DIFFRACTION ACROSS A UNIFORM STRAIN GRADIENT: MARGIN COMMENTS ON THE LANDAU-ZENER LIMIT

[1] The claim
A crystal is set in Laue geometry: the incident and the diffracted beam both travel towards increasing depth z. Absorption is zero. The phase mismatch between the beams is β(z) = B(z − z_Q), so B is a wave number per unit depth, in radians per length squared. If a ray enters far above the Bragg depth z_Q and leaves far below it, the diffracted fraction of its energy flux is

P = 1 − exp[−2π³/(Λ²|B|)].

Λ is the Pendellösung length: the depth period of the diffracted intensity in the undeformed crystal at the Bragg condition. Comments 2 to 6 derive the equations of a single ray for a bent wafer, 7 to 10 solve them, and 11 to 13 apply the result.

[2] "The two-beam equations": where the deformation enters
Premises: the time factor is e^(−iωt), the field E is perpendicular to the scattering plane, and two waves are kept,

E = D₀ exp(ik₀·r) + D_h exp(ik_h·r), k_h = k₀ + h, |k₀| = |k_h| = k.

The material at r has been displaced by u, so the susceptibility is

χ = χ₀ + χ_h exp[ih·(r − u)] + χ_−h exp[−ih·(r − u)].

Insert both into ∇²E + K²(1 + χ)E = 0, where K is the vacuum wave number and k² = K²(1 + χ₀). Drop second derivatives of the slowly varying D₀ and D_h, and keep first order in the susceptibilities, so that K²χ_h becomes k²χ_h. With φ = h·u, collecting the factors exp(ik₀·r) and exp(ik_h·r) gives

∂D₀/∂s₀ = iτ e^(iφ) D_h, ∂D_h/∂s_h = iτ e^(−iφ) D₀, τ = k|χ_h|/2.

Here s₀ and s_h are oblique coordinates along the two beams. Zero absorption makes χ(r) real, hence χ_−h is the complex conjugate of χ_h, and the phase of χ_h has been absorbed into D_h.

[3] "The wafer is bent": the displacement behind the phrase
Take a (001) wafer with x along [100], z along the inward normal, and z = 0 at mid-thickness. A film under equal biaxial stress bends it spherically, with signed curvature ρ. Apart from a uniform strain, the in-plane strains are ε_xx = ε_yy = ρz. The faces carry no normal stress, so C₁₁ε_zz + C₁₂(ε_xx + ε_yy) = 0, which gives

ε_zz = −ηρz, η = 2C₁₂/C₁₁.

A displacement with these strains and no shear is

u_x = ρxz, u_y = ρyz, u_z = −ρ(x² + y²)/2 − ηρz²/2.

For example, 2ε_xz = ∂u_x/∂z + ∂u_z/∂x = ρx − ρx = 0.

Let the beams make angles α₀ = ψ − θ and α_h = ψ + θ with the z axis in the xz plane, θ being the Bragg angle. Then h = k_h − k₀ has the components h_x = H cos ψ and h_z = −H sin ψ, with H = 2k sin θ = 2π/d for plane spacing d. Hence

φ = ρH[xz cos ψ + (x² + y² + ηz²)(sin ψ)/2].

The term in y² is constant within each scattering plane. It is a constant phase there and can be absorbed into D_h.

[4] "Uniform gradient": which derivative counts
The phase depends on x as well as z, so a reduction to depth alone needs an argument. Write γ₀ = cos α₀ and γ_h = cos α_h. The position is

x = s₀ sin α₀ + s_h sin α_h, z = γ₀s₀ + γ_h s_h.

Differentiate φ once along each beam:

m = ∂²φ/∂s₀∂s_h = ρH[sin ψ sin α₀ sin α_h + cos ψ sin 2ψ + η sin ψ γ₀γ_h].

Use sin 2ψ = 2 sin ψ cos ψ, sin α₀ sin α_h = sin²ψ − sin²θ and γ₀γ_h = cos²ψ − sin²θ. The first two terms add up to sin ψ (1 + γ₀γ_h), so

m = ρH sin ψ [1 + (1 + η)γ₀γ_h].

This is a constant. It vanishes at ψ = 0, where the reflecting planes stand perpendicular to the surface. Within this bending model the asymmetry therefore supplies the gradient.

Now compare φ with Φ(z) = Bz²/2, where

B = m/(γ₀γ_h).

Since ∂²(z²/2)/∂s₀∂s_h = γ₀γ_h, both phases have the same mixed derivative. Their difference is thus a sum a(s₀) + b(s_h). Put

D₀ = A₀ exp[ib(s_h)], D_h = A_h exp[−ia(s₀)].

The factor on D₀ is constant under ∂/∂s₀, and that on D_h is constant under ∂/∂s_h. The equations of comment 2 then hold for A₀ and A_h with Φ(z) in place of φ. No modulus has changed. A uniform strain adds to φ terms linear in s₀ and s_h, which go into a and b without altering B.

[5] "A ray": one lateral Fourier component
The coefficients now depend on z alone, so components A₀, A_h ∝ exp(iQx) do not mix. Along the beams the derivatives are ∂/∂s₀ = sin α₀ ∂/∂x + γ₀ ∂/∂z and likewise for s_h. For each Q define

√γ₀ A₀ = f exp[iQ(x − z tan α₀)], √γ_h A_h = g exp[iQ(x − z tan α_h)].

The transport terms cancel, leaving

f′ = iκ e^(iΨ) g, g′ = iκ e^(−iΨ) f, κ = τ/√(γ₀γ_h),

Ψ = Bz²/2 − Q(tan α_h − tan α₀)z.

Hence Ψ′ = B(z − z_Q) with z_Q = Q(tan α_h − tan α₀)/B. Each component has its own Bragg depth and the same B. Completing the square leaves a constant phase, which is absorbed into g.

The factors √γ₀ and √γ_h turn |f|² and |g|² into energy fluxes through planes of constant depth. The two equations give d(|f|² + |g|²)/dz = 0. By Parseval's theorem, the diffracted fraction of a whole beam is the average of the fractions of its components, weighted with their incident flux. A beam whose components all cross their Bragg depths completely therefore has the same P as each component.

[6] "Pendellösung length": fixing the factor of π
Let the mismatch be a constant β, so Ψ = βz, and start with f = 1, g = 0 at z = 0. Elimination of f gives g″ + iβg′ + κ²g = 0, with the solution

g = iκ e^(−iβz/2) sin(Ωz)/Ω, Ω = √(κ² + β²/4).

At β = 0 the diffracted intensity is sin²(κz), whose period is π/κ. Therefore

κ = π/Λ, Λ = λ√(γ₀γ_h)/|χ_h|, λ = 2π/k.

The peak intensity κ²/Ω² has fallen to one half at |β| = 2κ. Define the Bragg zone by |β| ≤ 2κ. In the gradient it occupies the depth

w = 4κ/|B| = 4π/(Λ|B|).

[7] "Solve the crossing": an integral in place of a table of functions
Take B > 0 first. Set ξ = √B (z − z_Q) and ν = κ²/B, so Ψ = ξ²/2. Elimination of f gives

g_ξξ + iξg_ξ + νg = 0.

Its coefficients are at most linear in ξ, which suggests g = ∫ F(p) e^(ipξ) dp. If the integrand vanishes at both ends of the path, an integration by parts turns the equation into

(ν − p²)F = i d(pF)/dp.

This first-order equation has the solution F = p^(−1−iν) exp(ip²/2). Hence

g(ξ) = ∫ p^(−1−iν) exp(ip²/2 + ipξ) dp.

The path runs from lower left to upper right at 45° to the real axis. In both end directions exp(ip²/2) decays as a Gaussian, so the end terms vanish. The path passes below the branch point p = 0. Place the cut upwards from there, with arg p between −3π/2 and π/2.

From g′ = iκ e^(−iΨ) f one has f = −iν^(−1/2) e^(iξ²/2) g_ξ. Substitute s = p + ξ and use p²/2 + pξ = s²/2 − ξ²/2:

f(ξ) = ν^(−1/2) ∫ (s − ξ)^(−iν) exp(is²/2) ds,

g(ξ) = e^(−iξ²/2) ∫ (s − ξ)^(−1−iν) exp(is²/2) ds.

The large phase has dropped out of f, so both limits can be read off.

[8] "Far above the zone": the starting state
Let ξ → −∞. The branch point s = ξ lies on the negative real axis. The straight line s = r e^(iπ/4) passes below it, as required, and may serve as the path. Its distance from the branch point is at least |ξ|/√2, and |exp(is²/2)| = exp(−r²/2). The integral for g is therefore bounded by a constant divided by |ξ|, and g → 0: the diffracted beam is empty.

In f, write (s − ξ)^(−iν) as (−ξ)^(−iν) times a factor that is bounded and tends to 1 at each fixed s. Dominated convergence leaves the Gaussian integral ∫ exp(is²/2) ds = √(2π) e^(iπ/4). The argument of −ξ is 0, so |(−ξ)^(−iν)| = 1 and

|f(−∞)|² = 2π/ν.

[9] "Far below the zone": where the exponential comes from
Let ξ → +∞. The branch point now lies to the right of s = 0, and the straight line would pass above it. The path must still pass below. Follow the line from lower left through s = 0 until it meets the cut at s = ξ + iξ, go down the left side of the cut to s = ξ, return up the right side, and continue along the line.

On the cut, s = ξ + iy and |exp(is²/2)| = e^(−ξy). The power has modulus exp[ν arg(s − ξ)], at most e^(πν/2). Both sides together contribute to the integral in f no more than 2e^(πν/2)/ξ, which vanishes in the limit.

The line contributes as before, with one change. Having passed below the branch point, the argument of −ξ is −π, so |(−ξ)^(−iν)| = e^(−πν). Therefore

|f(+∞)|² = (2π/ν) e^(−2πν).

The transmitted fraction is e^(−2πν). Flux conservation assigns the rest to the diffracted beam:

P = 1 − exp(−2πκ²/|B|) = 1 − exp[−2π³/(Λ²|B|)].

For B < 0, take complex conjugates of the equations for f and g and reverse the sign of the conjugate of g. The same equations return with −Ψ in place of Ψ. The moduli are unaffected, which justifies |B|.

[10] Two checks on the exponent
Weak coupling: put f = 1 on the right of g′ = iκ e^(−iΨ) f. Then |g|² = κ²|∫ exp(−iBζ²/2) dζ|² = 2πκ²/|B|. The full result has the same leading term for |B| → ∞ at fixed κ, so this calculation fixes the factor 2π independently.

Geometry: insert w from comment 6. The exponent becomes π²w/(2Λ), or

P = 1 − exp[−π²w/(2Λ)].

The fraction is set by the number of Pendellösung lengths that fit into the Bragg zone.

[11] "Crossing the full zone": what a finite wafer does
Let a wafer of thickness t have its Bragg depth at mid-thickness, and set X = √|B| t/2. The limit used above is X → ∞ at fixed ν. At finite X, eliminate g to obtain f_ξξ − iξf_ξ + νf = 0. With Kummer's function M(a, b, y), an even and an odd solution are

u = M(iν/2, 1/2, iξ²/2), v = ξ M((1 + iν)/2, 3/2, iξ²/2).

Termwise differentiation of the series gives

u′ = −νξ M(1 + iν/2, 3/2, iξ²/2), v′ = M((1 + iν)/2, 1/2, iξ²/2).

The Wronskian uv′ − u′v equals 1 at ξ = 0 and obeys W′ = iξW, so it is exp(iξ²/2), of modulus 1. The entrance conditions are f = 1 and g = 0, hence f_ξ = 0, at ξ = −X. Since u and v′ are even while v and u′ are odd, the transmitted fraction at ξ = X is

T = |uv′ + u′v|², evaluated at ξ = X.

The diffracted fraction of the finite wafer is 1 − T.

[12] "A stressed film": from stress to curvature
Let a film of thickness t_f, thin compared with the wafer, carry the biaxial stress σ_f on the entrance face. Linear elasticity with ε_zz from comment 3 gives the wafer the biaxial modulus

Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Zero total moment about mid-thickness requires Yρt³/12 − σ_f t_f t/2 = 0. Thus

ρ = 6σ_f t_f/(Yt²).

The uniform strain of the wafer drops out of the moment, as it dropped out of B in comment 4.

[13] The numbers for a bent silicon wafer
Choose a reflection of the 220 family with h along [1 0 −1] in the axes above, so ψ = π/4. The wafer is 775 µm thick, the film 1 µm, and the film stress is 1 GPa. The wavelength is 0.02 nm. The plane spacing d = 0.19 nm and the susceptibility |χ_h| = 1.5 × 10⁻⁷ are assumed parameters. For silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018, temperature not stated).

Mechanics: η = 0.772 and Y = 180 GPa. The radius of curvature is 1/ρ = 18.0 m.

Geometry: sin θ = λ/(2d) gives θ = 3.02 degrees and γ₀γ_h = 0.497. Both direction cosines are positive, as Laue geometry demands.

Diffraction: the Pendellösung length is Λ = 94.0 µm. The mismatch rate is

B = (2πρ/d) sin ψ [1 + (1 + η)γ₀γ_h]/(γ₀γ_h) = 0.00490 rad/µm².

The Bragg zone is w = 27.3 µm deep, less than the wafer thickness. The exponent 2π³/(Λ²|B|) is 1.43, and

P = 0.761.

For a ray with its Bragg depth at mid-thickness, X = 27.1, and the finite-wafer formula of comment 11 gives a diffracted fraction of 0.731. It differs from the Landau-Zener value by 0.030. These fractions belong to the lossless model with the assumed d and |χ_h|.

The diffracted fraction 1 − T of a finite wafer is compared with the Landau-Zener limit P as X varies, with ν = κ²/|B| held at 0.228 and the Bragg depth at mid-thickness. At t = w the fraction is still below P; with increasing thickness it overshoots P and then oscillates about it with shrinking amplitude. The wafer calculated above, at X = 27.1, lies far to the right of the plotted range.

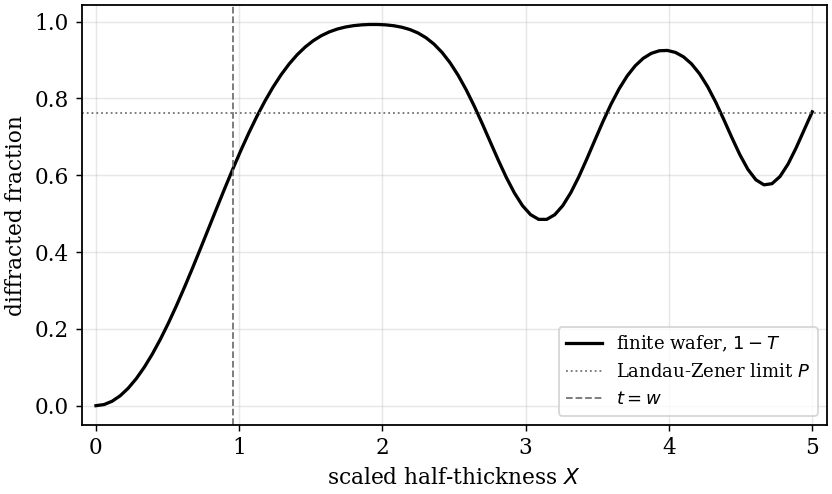

